\section*{Three-dimensional Hofstadter spectrum and the quantised Hall vector}

\subsection*{1. Premises and conventions}

Electrons are independent, of one spin species and of charge $-e$ with $e>0$. The temperature is zero. Units are SI, $\Phi_0=h/e$, and the conductivity is defined by $j_i=\sigma_{ij}E_j$, with repeated Cartesian indices summed. The crystal has right-handed primitive vectors $\mathbf a_i$, cell volume $V_c$ and reciprocal vectors $\mathbf g_i$, with $\mathbf a_i\cdot\mathbf g_j=2\pi\delta_{ij}$.

The magnetic field $\mathbf B$ is uniform, and the chemical potential lies in a gap of the bulk spectrum. We assume that it stays in this gap throughout a ball of fields around $\mathbf B$, that the density $n$ and $\sigma_{ij}$ vary smoothly there, and that the response to slowly varying fields is local.

\subsection*{2. Magnetic translations}

Let $H=\boldsymbol\Pi^2/2m_e+V(\mathbf r)$, with $\boldsymbol\Pi=\mathbf p+e\mathbf A$ and $V$ lattice periodic. Define $\mathbf K=\boldsymbol\Pi-e\mathbf B\times\mathbf r$. From $[\Pi_i,\Pi_j]=-i\hbar e\,\epsilon_{ijk}B_k$ and $[r_i,\Pi_j]=i\hbar\delta_{ij}$,
\begin{equation}
[K_i,\Pi_j]=0,\qquad [K_i,K_j]=i\hbar e\,\epsilon_{ijk}B_k .
\end{equation}
The operator $T(\mathbf R)=\exp(i\mathbf K\cdot\mathbf R/\hbar)$ commutes with $\boldsymbol\Pi$ and shifts $\mathbf r$ by $\mathbf R$, so it commutes with $H$ for every lattice vector $\mathbf R$. The Baker--Campbell--Hausdorff formula gives
\begin{equation}
T(\mathbf R)T(\mathbf R')=e^{-2\pi i\,\mathbf B\cdot(\mathbf R\times\mathbf R')/\Phi_0}\,T(\mathbf R')T(\mathbf R).
\label{eq:alg}
\end{equation}
Each $T$ is a shift times a phase, so it also acts on a tight-binding lattice with Peierls phases, with the same algebra.

Expand the field as
\begin{equation}
\mathbf B=\frac{\Phi_0}{V_c}\sum_i\phi_i\,\mathbf a_i .
\label{eq:flux}
\end{equation}
Then $\phi_3=\mathbf B\cdot(\mathbf a_1\times\mathbf a_2)/\Phi_0$, and cyclically: the $\phi_i$ are the fluxes through the cell faces in units of $\Phi_0$. Call the field rational if all $\phi_i$ are rational, with least common denominator $q$. A rational field is parallel to a lattice vector, so the basis can be chosen with $\phi_1=\phi_2=0$ and $\phi_3=p/q$ in lowest terms.

By \eqref{eq:alg} the translations by $\mathbf a_1'=q\mathbf a_1$, $\mathbf a_2'=\mathbf a_2$ and $\mathbf a_3'=\mathbf a_3$ commute. Their eigenvalues $e^{i\mathbf k\cdot\mathbf a_i'}$ define $\mathbf k$ in a magnetic zone spanned by $\mathbf g_1'=\mathbf g_1/q$, $\mathbf g_2'=\mathbf g_2$ and $\mathbf g_3'=\mathbf g_3$. Each band holds one state per magnetic cell, so $M$ filled bands give
\begin{equation}
n=\frac{M}{qV_c}.
\label{eq:count}
\end{equation}

\subsection*{3. The Hall vector}

Write the eigenstates as $e^{i\mathbf k\cdot\mathbf r}u_{\mathbf k}$, and let $\boldsymbol\Omega=\nabla_{\mathbf k}\times\sum i\langle u_{\mathbf k}|\nabla_{\mathbf k}u_{\mathbf k}\rangle$ be the Berry curvature summed over the filled bands. In linear response the anomalous velocities of these bands add up to $(e/\hbar)\,\mathbf E\times\boldsymbol\Omega$, while the group velocities integrate to zero over the zone. Multiplying by $-e$ and integrating with $d^3k/(2\pi)^3$ gives
\begin{equation}
\mathbf j=-\frac{e^2}{2\pi h}\,\mathbf E\times\mathbf G,\qquad
\mathbf G=\frac1{2\pi}\int\boldsymbol\Omega\,d^3k .
\label{eq:j}
\end{equation}

Put $\mathbf k=\sum_i\kappa_i\mathbf g_i'$ with $0\le\kappa_i<1$. The zone volume $V^*$ satisfies $V^*\mathbf a_3'=2\pi\,\mathbf g_1'\times\mathbf g_2'$, so
\begin{equation}
\mathbf G\cdot\mathbf a_3'=\int_0^1d\kappa_3\iint d\kappa_1\,d\kappa_2\;\boldsymbol\Omega\cdot(\mathbf g_1'\times\mathbf g_2')=2\pi C_3 .
\end{equation}
The inner integral is the Berry flux through a closed torus, which by Chern's theorem is $2\pi$ times an integer $C_3$. The gap makes $C_3$ continuous in $\kappa_3$, hence constant. The other two directions follow in the same way, and $\mathbf G=C_1\mathbf g_1/q+C_2\mathbf g_2+C_3\mathbf g_3$.

It remains to show that $q$ divides $C_1$. The operator $T(\mathbf a_1)$ commutes with $H$, $T(\mathbf a_1')$ and $T(\mathbf a_3)$, and by \eqref{eq:alg} it multiplies the eigenvalue of $T(\mathbf a_2)$ by $e^{2\pi ip/q}$. Since $p$ and $q$ are coprime, some power of it shifts $\mathbf k$ by $\mathbf g_2/q$ modulo $\mathbf g_2$. On $u_{\mathbf k}$ this power acts as a $\mathbf k$-independent unitary operator times a phase. It therefore preserves $\boldsymbol\Omega$ and identifies the filled states on the two edges of a strip of width $\mathbf g_2/q$. The torus spanned by $\mathbf g_2$ and $\mathbf g_3$ thus consists of $q$ strips, each closing into a torus with the same integer Chern number. Hence $C_1$ is a multiple of $q$, and
\begin{equation}
\boxed{\;\sigma_{ij}=-\frac{e^2}{2\pi h}\,\epsilon_{ijk}G_k,\qquad
\mathbf G=\sum_i m_i\,\mathbf g_i,\quad m_i\in\mathbb Z .\;}
\label{eq:hall}
\end{equation}
The Hall vector $\mathbf G$ belongs to the reciprocal lattice of the crystal itself, a statement independent of the basis. Rational fields are dense and $\mathbf G$ is continuous, so $\mathbf G$ is constant throughout the ball.

\subsection*{4. The density in a gap}

Change the field slowly. Faraday's law gives $\nabla\cdot(\mathbf E\times\mathbf G)=\mathbf G\cdot(\nabla\times\mathbf E)=-\mathbf G\cdot\partial_t\mathbf B$. With \eqref{eq:j}, the continuity equation for the charge density $-en$ becomes
\begin{equation}
e\,\partial_tn=\nabla\cdot\mathbf j=\frac{e^2}{2\pi h}\,\mathbf G\cdot\partial_t\mathbf B .
\end{equation}
Integrate, call the constant $s/V_c$, and insert \eqref{eq:flux}:
\begin{equation}
\boxed{\;n=\frac{s}{V_c}+\frac{e}{2\pi h}\,\mathbf B\cdot\mathbf G,\qquad
nV_c=s+\sum_i m_i\phi_i .\;}
\label{eq:dens}
\end{equation}
At a rational field $q\,nV_c$ is an integer by \eqref{eq:count}, and so is $q\sum_i m_i\phi_i$. Hence $qs$ is an integer. The ball contains two rational fields with coprime denominators, so by B\'ezout's identity $s$ is an integer. In the basis with $\mathbf a_3$ along $\mathbf B$, \eqref{eq:dens} is the Diophantine equation $M=qs+pm_3$.

\subsection*{5. The butterfly in a tilted field}

Take an orthorhombic lattice with spacings $a,b,c$ along $x,y,z$ and nearest-neighbour hopping amplitudes $-t_x,-t_y,-t_z$, where $t_x\gg t_y\gg t_z>0$. Let $\mathbf B=B(0,\sin\theta,\cos\theta)$ with $0\le\theta<\pi/2$, and choose $\mathbf A=(0,B_zx,-B_yx)$. The two fluxes and their ratio are
\begin{equation}
\phi_z=\frac{B_zab}{\Phi_0},\qquad \phi_y=\frac{B_yac}{\Phi_0},\qquad
\alpha=\frac{\phi_y}{\phi_z}=\frac cb\tan\theta .
\end{equation}
In this gauge $k_y$ and $k_z$ are conserved. The Peierls substitution $\mathbf k\to\mathbf k+e\mathbf A/\hbar$ at $x=la$ gives, for energy $\mathcal E$,
\begin{equation}
-t_x(\psi_{l+1}+\psi_{l-1})-2\bigl[t_y\cos(2\pi\phi_zl+k_yb)+t_z\cos(2\pi\phi_yl-k_zc)\bigr]\psi_l=\mathcal E\psi_l .
\end{equation}

Assume $\phi_y,\phi_z\ll1$ and states that vary slowly with $l$, so that $\psi_{l+1}+\psi_{l-1}$ is replaced by $(2+\partial_l^2)\psi$. With $\xi=2\pi\phi_zl+k_yb$,
\begin{equation}
t_y\bigl(-\eta^2\partial_\xi^2-2\cos\xi\bigr)\psi-2t_z\cos(\alpha\xi-\delta)\,\psi=(\mathcal E+2t_x)\psi ,
\end{equation}
where
\begin{equation}
\eta=2\pi\phi_z\sqrt{t_x/t_y},\qquad \delta=\alpha k_yb+k_zc .
\end{equation}

The $t_y$ part is periodic in $\xi$, with wells at $\xi=2\pi\mu$, $\mu\in\mathbb Z$. Its bands $\nu=0,1,\dots$ are the Landau levels of the $xy$ motion. Each holds one state per well for every $(k_y,k_z)$. The wells are $a/\phi_z$ apart, so a full level has density $\phi_z/V_c$. For $\eta\ll1$ and low $\nu$, the expansion $-2\cos\xi\simeq-2+\xi^2$ gives oscillator states of length $\sqrt\eta$ in $\xi$ and spacing
\begin{equation}
\hbar\omega=2\eta t_y=4\pi\phi_z\sqrt{t_xt_y}.
\label{eq:omega}
\end{equation}
Tunnelling through the barriers of height $4t_y$ broadens the levels. Because $t_x\gg t_y$, the value of $\eta$ can reach order one, where $\hbar\omega$ is comparable to the barrier, while $\phi_z$ is still small.

Now add three premises:
\begin{itemize}
\item $t_z$ is small compared with the gaps bounding level $\nu$, and we project on that level;
\item tunnelling is restricted to adjacent wells, with amplitude $-J_\nu$;
\item matrix elements of the $t_z$ term between different wells are dropped.
\end{itemize}
Expand $\psi=\sum_\mu\chi_\mu w_\nu(\xi-2\pi\mu)$ in normalised real Wannier functions of definite parity. Since $w_\nu^2$ is even, $\int w_\nu^2\sin\alpha\xi\,d\xi=0$, and the projection gives
\begin{equation}
-J_\nu(\chi_{\mu+1}+\chi_{\mu-1})-2\lambda_\nu\cos(2\pi\alpha\mu-\delta)\,\chi_\mu=(\mathcal E-\mathcal E_\nu)\chi_\mu .
\label{eq:harper}
\end{equation}
Here $\mathcal E_\nu$ and $4|J_\nu|$ are the centre and width of the level at $t_z=0$, and
\begin{equation}
\lambda_\nu=t_z\int w_\nu^2\cos\alpha\xi\,d\xi\simeq t_z\,e^{-\alpha^2\eta/4}L_\nu(\alpha^2\eta/2).
\end{equation}
The last form holds for harmonic wells, with $L_\nu$ the Laguerre polynomial.

Equation \eqref{eq:harper} is Harper's equation for a square lattice with hoppings $J_\nu$ and $\lambda_\nu$, transverse wave number $\delta$ and flux $\alpha$ per plaquette. For $\alpha=P/Q$ in lowest terms it has period $Q$ in $\mu$, so the Landau level splits into $Q$ subbands. The spectrum as a function of $\alpha$ is a Hofstadter butterfly whose flux is set by the tilt angle. The field strength enters through $\mathcal E_\nu$, $J_\nu$ and $\lambda_\nu$.

\subsection*{6. Gap labels}

Apply \eqref{eq:dens} to an uncoupled stack of these square lattices. In a gap of \eqref{eq:harper} the number of filled states per well is then $s'+m'\alpha$, with integers $s'$ and $m'$. Adding the $\nu$ full levels below gives
\begin{equation}
nV_c=\phi_z(\nu+s'+m'\alpha)=m_y\phi_y+m_z\phi_z,\qquad m_y=m',\quad m_z=\nu+s' .
\end{equation}
Comparison with \eqref{eq:dens} for the three-dimensional crystal yields $s=0$, $G_y=2\pi m_y/b$ and $G_z=2\pi m_z/c$. A twofold rotation about $x$ combined with time reversal preserves the lattice and $\mathbf B$ but reverses $G_x$, so $G_x=0$. Each gap thus carries two integers, and \eqref{eq:hall} gives
\begin{equation}
\boxed{\;\sigma_{xy}=-\frac{e^2}{h}\frac{m_z}{c},\qquad
\sigma_{zx}=-\frac{e^2}{h}\frac{m_y}{b},\qquad \sigma_{yz}=0 .\;}
\end{equation}

To label the first-order gaps, take $0<\alpha<1$, $\alpha\ne1/2$ and $|\lambda_\nu/J_\nu|\to0$. The cosine in \eqref{eq:harper} couples the degenerate waves $e^{\pm i\pi\alpha\mu}$ with a matrix element of modulus $|\lambda_\nu|$, and likewise the waves $e^{\pm i\pi(1-\alpha)\mu}$. Gaps of width $2|\lambda_\nu|$ open at fillings $\alpha$ and $1-\alpha$. Their labels are $(m_y,m_z)=(1,\nu)$ and $(-1,\nu+1)$ respectively.

\subsection*{7. Illustration: a field-induced density-wave period}

Use the lattice of Section 5 as a model of a dilute layered conductor. Assume spacings $a$ = 0.5 nm, $b$ = 1.5 nm and $c$ = 1.5 nm, hoppings $t_x$ = 1000 meV, $t_y$ = 100 meV and $t_z$ = 5 meV, and a density $n$ = 1.0 × 10¹⁷ cm$^{-3}$. All results below are those of this model.

Set $\theta=0$, so that the $z$ motion separates, and treat the Landau levels as flat oscillator levels. The lowest has $eB/h$ states per unit area for each $k_z$ and disperses as $-2t_z\cos k_zc$. Filling it for $|k_z|<k_F$ gives $n=(eB/h)\,k_F/\pi$.

Assume that a density wave of wave number $2k_F$ adds the potential $-2\Delta\cos(2\pi z/\Lambda)$, with an assumed amplitude $\Delta$ = 0.3 meV. Its period is then fixed by the field:
\begin{equation}
\Lambda=\frac{\pi}{k_F}=\frac{eB}{hn}.
\label{eq:period}
\end{equation}
Choose the commensurate case $\Lambda=Nc$ with $N$ = 6. Then $\Lambda$ = 9 nm and $B$ = 3.72 T. At this field $\phi_z$ = 6.75 × 10⁻⁴ and $\eta$ = 0.0134, and \eqref{eq:omega} gives $\hbar\omega$ = 2.68 meV.

The band edges of the $z$ motion are the eigenvalues of the $N$-site cell with periodic and antiperiodic boundary conditions. They give a gap of 0.599 meV above the first subband, the first-order value being $2\Delta$. The upper edge of this gap lies 1.66 meV above the bottom of the spectrum. This is less than $\hbar\omega$, so the next Landau level starts above the gap, and \eqref{eq:hall} and \eqref{eq:dens} apply to the enlarged cell with edges $a$, $b$, $\Lambda$.

At fixed $\Lambda$ the filled subband holds $n=eB/(h\Lambda)$ for all neighbouring field strengths. Comparison with \eqref{eq:dens} gives $s=0$ and $G_z=2\pi/\Lambda$ = 0.698 nm$^{-1}$, and the twofold rotation about $z$ gives $G_x=G_y=0$. The Hall vector is a primitive reciprocal vector of the density-wave lattice. Inverting the $xy$ block of the conductivity gives the Hall resistivity:
\begin{equation}
\sigma_{xy}=-\frac{e^2}{h\Lambda},\qquad \rho_{xy}=-\frac1{\sigma_{xy}}=\frac{h\Lambda}{e^2}.
\end{equation}
Numerically, $\sigma_{xy}$ = −43.0 S/cm and $\rho_{xy}$ = 0.0232 $\Omega\,$cm. If $\Lambda$ follows \eqref{eq:period} at fixed $n$, then $\sigma_{xy}=-ne/B$ at each commensurate field where the gap is open. If $\Lambda$ is held fixed and the chemical potential stays in the gap, $\sigma_{xy}$ is independent of $B$, with one conductance quantum $e^2/h$ in magnitude per density-wave period.

A period held at $\Lambda$ = 9 nm is compared in the figure with a period that follows the field at fixed $n$ = 1.0 × 10¹⁷ cm$^{-3}$: the first gives a plateau in $\sigma_{xy}(B)$, the second values on the hyperbola $-ne/B$. The points mark commensurate fields, where $\Lambda=Nc$ and an open gap gives $\sigma_{xy}=-e^2/(hNc)$. Plateau and hyperbola cross at $B$ = 3.72 T, the case $N$ = 6 treated above.

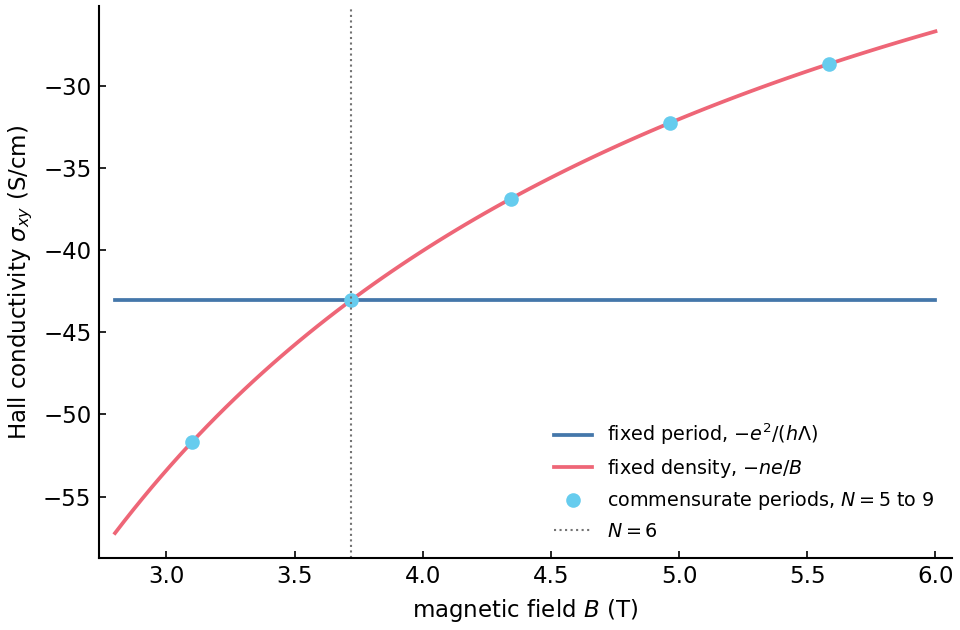

